\section*{How much faster does SiGe grow in a stripe between nitride-covered gates?}

I am working through a model of selective SiGe growth on source-drain stripes. Each stripe is a flat crystal window of width $w=60\,\mathrm{nm}$ between two long, parallel gates covered with nitride. The pattern is periodic, and nothing varies along the stripes. The gates stand $H=50\,\mathrm{nm}$ above the initial crystal surface. There are two layouts:
\begin{itemize}
\item Layout A: every gate is $g=40\,\mathrm{nm}$ wide, nitride included.
\item Layout B: every gate is $g=200\,\mathrm{nm}$ wide, nitride included.
\end{itemize}

Adatoms arrive at the same rate per unit of exposed area on crystal and nitride, sidewalls included. Every adatom on the crystal is incorporated. On the nitride, adatoms diffuse until they desorb for good or reach a window edge, where the crystal takes them up irreversibly. No nuclei form on the nitride. Si and Ge adatoms share an assumed diffusion length $L=80\,\mathrm{nm}$ on the mask, and an unpatterned crystal under the same supply grows at an assumed rate $G_0=0.1\,\mathrm{nm/s}$.

I can think of two estimates for the enhancement $G/G_0$. If the window collects everything that lands on the mask, I get $1+m/w$, with $m$ the mask width. If it collects from a strip of width $L$ beyond each edge, I get $1+2L/w$. They disagree.

\begin{enumerate}
\item What is the initial growth rate in each layout?
\item What fraction of the adatoms landing on the nitride reaches a window, and how high is the adatom density at the middle of a gate?
\item How long does a film of thickness $h_f=20\,\mathrm{nm}$ take, given that it buries part of the gate sidewalls as it rises?
\end{enumerate}

\section*{Answer}

Your two estimates are the two limits of one formula,
\begin{equation}
\frac{G}{G_0}=1+\frac{2L}{w}\tanh\!\left(\frac{m}{2L}\right),
\end{equation}
and at finite $m$ and $L$ the enhancement lies below both. Here is the derivation, followed by the numbers.

\subsection*{The mask width is a path length}

An adatom crossing a gate climbs one sidewall, crosses the top and descends the other sidewall. Let $x$ be the distance along this path, with $x=0$ at the middle of the gate. I take the diffusion coefficient $D$ and the desorption lifetime $\tau$ to be the same along the whole path, corners included. The mask width at the start of growth is then
\begin{equation}
m_0=g+2H,
\end{equation}
which gives
\begin{align}
m_0^{A}&=40\,\mathrm{nm}+2\times 50\,\mathrm{nm}=140\,\mathrm{nm},\\
m_0^{B}&=200\,\mathrm{nm}+2\times 50\,\mathrm{nm}=300\,\mathrm{nm}.
\end{align}

\subsection*{Adatoms on the nitride}

Let $n(x)$ be the adatom density in $\mathrm{nm^{-2}}$ and $F$ the supply in $\mathrm{nm^{-2}\,s^{-1}}$. In the steady state, diffusion, supply and desorption balance at each point:
\begin{equation}
D\frac{d^2n}{dx^2}+F-\frac{n}{\tau}=0 .
\end{equation}
Each term has the unit $\mathrm{nm^{-2}\,s^{-1}}$. With $L=\sqrt{D\tau}$, the general solution is $F\tau$ plus a combination of $\cosh(x/L)$ and $\sinh(x/L)$. The two edges are equivalent, so the odd term drops out. Irreversible uptake means $n(\pm m/2)=0$, which fixes the remaining coefficient:
\begin{equation}
n(x)=F\tau\left[1-\frac{\cosh(x/L)}{\cosh(m/2L)}\right].
\end{equation}

The current leaving through the edge at $x=m/2$, per unit length of stripe, is
\begin{equation}
j=-D\left.\frac{dn}{dx}\right|_{m/2}
=\frac{DF\tau}{L}\tanh\!\left(\frac{m}{2L}\right)
=FL\tanh\!\left(\frac{m}{2L}\right).
\end{equation}
Its unit is $\mathrm{nm^{-2}\,s^{-1}}\times\mathrm{nm}=\mathrm{nm^{-1}\,s^{-1}}$, as it should be for atoms per length and time.

\subsection*{Adatoms in the window}

A window receives $Fw$ directly and $j$ through each of its two edges, one current from each neighbouring gate. Let each incorporated atom add a volume $\Omega$, the same in the window as on the unpatterned crystal. The growth rate $G$, averaged over the window width, then obeys
\begin{equation}
Gw=\Omega\left(Fw+2j\right).
\end{equation}
On the unpatterned crystal $G_0=\Omega F$. Division by $G_0w$ removes $\Omega$ and $F$ and leaves the formula at the top. Because Si and Ge share the same $L$, both incorporation rates rise by the same factor, and the film keeps the composition of the unpatterned layer.

\subsection*{Where your two estimates fit}

Write $u=m/(2L)$. Since
\begin{equation}
\tanh u=\int_0^u\frac{ds}{\cosh^2 s},
\end{equation}
and the integrand is below 1 for $s>0$, we have $\tanh u<u$. Also $\tanh u<1$. Therefore
\begin{equation}
\frac{G}{G_0}<1+\frac{m}{w}
\qquad\text{and}\qquad
\frac{G}{G_0}<1+\frac{2L}{w}.
\end{equation}
The first bound is approached for $L\to\infty$ at fixed $m$, when adatoms reach an edge before they desorb. The second is approached for $m\to\infty$ at fixed $L$, when adatoms landing far from both edges desorb first.

The mask width $m$ is varied in the plot of $G/G_0$, while $w=60\,\mathrm{nm}$ and $L=80\,\mathrm{nm}$ stay fixed. The full formula follows $1+m/w$ for narrow masks and levels off towards $1+2L/w$ for wide ones. At the start of growth, layout A lies in the bend between the two estimates, and layout B is already close to the plateau.

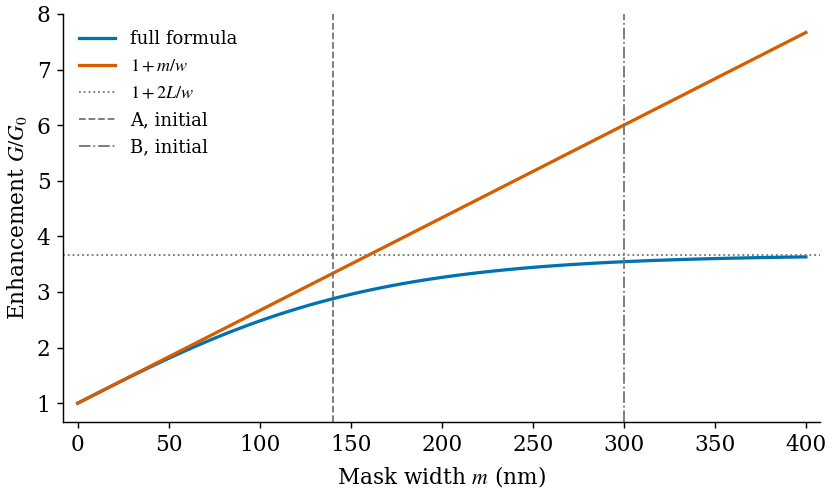

\subsection*{1. Initial growth rates}

The prefactor is the same in both layouts:
\begin{equation}
a=\frac{2L}{w}=\frac{2\times 80\,\mathrm{nm}}{60\,\mathrm{nm}}=2.67.
\end{equation}
For layout A,
\begin{align}
u_A&=\frac{140\,\mathrm{nm}}{2\times 80\,\mathrm{nm}}=0.875,\\
\frac{G_A}{G_0}&=1+2.67\times\tanh(0.875)=2.88,\\
G_A&=2.88\times 0.1\,\mathrm{nm/s}=0.288\,\mathrm{nm/s}.
\end{align}
For layout B,
\begin{align}
u_B&=\frac{300\,\mathrm{nm}}{2\times 80\,\mathrm{nm}}=1.88,\\
\frac{G_B}{G_0}&=1+2.67\times\tanh(1.88)=3.54,\\
G_B&=3.54\times 0.1\,\mathrm{nm/s}=0.354\,\mathrm{nm/s}.
\end{align}
Your estimates compare with these results as follows:
\begin{center}
\begin{tabular}{lccc}
\hline
Layout & $1+m_0/w$ & $1+2L/w$ & $G/G_0$ \\
\hline
A & 3.33 & 3.67 & 2.88 \\
B & 6 & 3.67 & 3.54 \\
\hline
\end{tabular}
\end{center}
The wider gates multiply the nitride path by 2.14, but the initial growth rate rises by 23.2\,\%.

\subsection*{2. What happens to the adatoms on the mask}

Each gate receives $Fm$ adatoms per unit length and time and delivers $2j$ to its two neighbouring windows. The collected fraction is
\begin{equation}
\eta=\frac{2j}{Fm}=\frac{\tanh u}{u}.
\end{equation}
At the start of growth this gives
\begin{equation}
\eta_A=0.804,\qquad \eta_B=0.509.
\end{equation}
The rest desorbs. You can confirm this by integrating the desorption rate $n/\tau$ over the gate:
\begin{equation}
\int_{-m/2}^{m/2}\frac{n}{\tau}\,dx=Fm-2FL\tanh\!\left(\frac{m}{2L}\right)=Fm(1-\eta).
\end{equation}

The density is highest at the middle of the gate, where $\cosh(x/L)$ has its minimum. Relative to $F\tau$, the density on a mask without windows, it is
\begin{equation}
\frac{n(0)}{F\tau}=1-\frac{1}{\cosh u},
\end{equation}
or 0.290 in layout A and 0.700 in layout B. The wider gate thus loses a larger fraction of its adatoms and carries a higher density at its middle.

\subsection*{3. Time for the full film}

As the film rises, it covers the foot of both sidewalls of each gate. At film thickness $h$ the exposed path is
\begin{equation}
m(h)=m_0-2h,\qquad 0\le h\le H .
\end{equation}
The required thickness, $20\,\mathrm{nm}$, is below the gate height, $50\,\mathrm{nm}$, so this expression applies throughout the growth. I further assume that the film surface stays flat and that $n(x)$ keeps its steady form for the current value of $m$. Then
\begin{equation}
\frac{dh}{dt}=G_0\left[1+a\tanh\!\left(\frac{m_0-2h}{2L}\right)\right].
\end{equation}
The growth slows down because the collecting mask shrinks.

Use $u=(m_0-2h)/(2L)$ as the variable, so that $dh=-L\,du$. It runs from $u_0=m_0/(2L)$ down to $u_f=u_0-h_f/L$, and the time is
\begin{equation}
t=\frac{L}{G_0}\int_{u_f}^{u_0}\frac{du}{1+a\tanh u}
=\frac{L}{G_0}\int_{u_f}^{u_0}\frac{\cosh u\,du}{\cosh u+a\sinh u}.
\end{equation}
Let $S(u)=\cosh u+a\sinh u$. Its derivative is $S'=\sinh u+a\cosh u$, so $aS'-S=(a^2-1)\cosh u$. For $a\neq1$ the integrand is therefore $(aS'/S-1)/(a^2-1)$, and
\begin{equation}
t=\frac{L}{G_0\,(a^2-1)}\left[a\ln\frac{S(u_0)}{S(u_f)}-\frac{h_f}{L}\right].
\end{equation}
The bracket is a pure number, and $L/G_0$ has the unit $\mathrm{nm}/(\mathrm{nm/s})=\mathrm{s}$.

For layout A, $u_f=0.625$, $S(u_0)=4.05$ and $S(u_f)=2.98$. The time is
\begin{equation}
t_A=\frac{80\,\mathrm{nm}}{0.1\,\mathrm{nm/s}\times 6.11}
\left[2.67\ln\frac{4.05}{2.98}-\frac{20\,\mathrm{nm}}{80\,\mathrm{nm}}\right]
=74.5\,\mathrm{s}.
\end{equation}
For layout B, $u_f=1.62$, $S(u_0)=11.8$ and $S(u_f)=9.15$. The same formula gives
\begin{equation}
t_B=57.0\,\mathrm{s}.
\end{equation}
The unpatterned crystal needs $h_f/G_0=200\,\mathrm{s}$ for the same thickness.

Had you kept the initial rate throughout, you would have found $69.5\,\mathrm{s}$ for A and $56.4\,\mathrm{s}$ for B. Both are too short, because the enhancement falls during growth: from 2.88 to 2.48 in A, and from 3.54 to 3.47 in B. The drop is smaller in B, where $\tanh u$ is closer to its limit of 1 and responds less to a shorter path.

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Layout A & Layout B \\
\hline
Initial $G/G_0$ & 2.88 & 3.54 \\
Initial $G$ (nm/s) & 0.288 & 0.354 \\
Initial collected fraction $\eta$ & 0.804 & 0.509 \\
Initial $n(0)/(F\tau)$ & 0.290 & 0.700 \\
Time to reach $h_f$ (s) & 74.5 & 57.0 \\
\hline
\end{tabular}
\end{center}
These numbers belong to the model with the assumed $L$ and $G_0$. Changing $G_0$ alone rescales the rates and times and leaves the enhancement, the collected fraction and the relative density unchanged.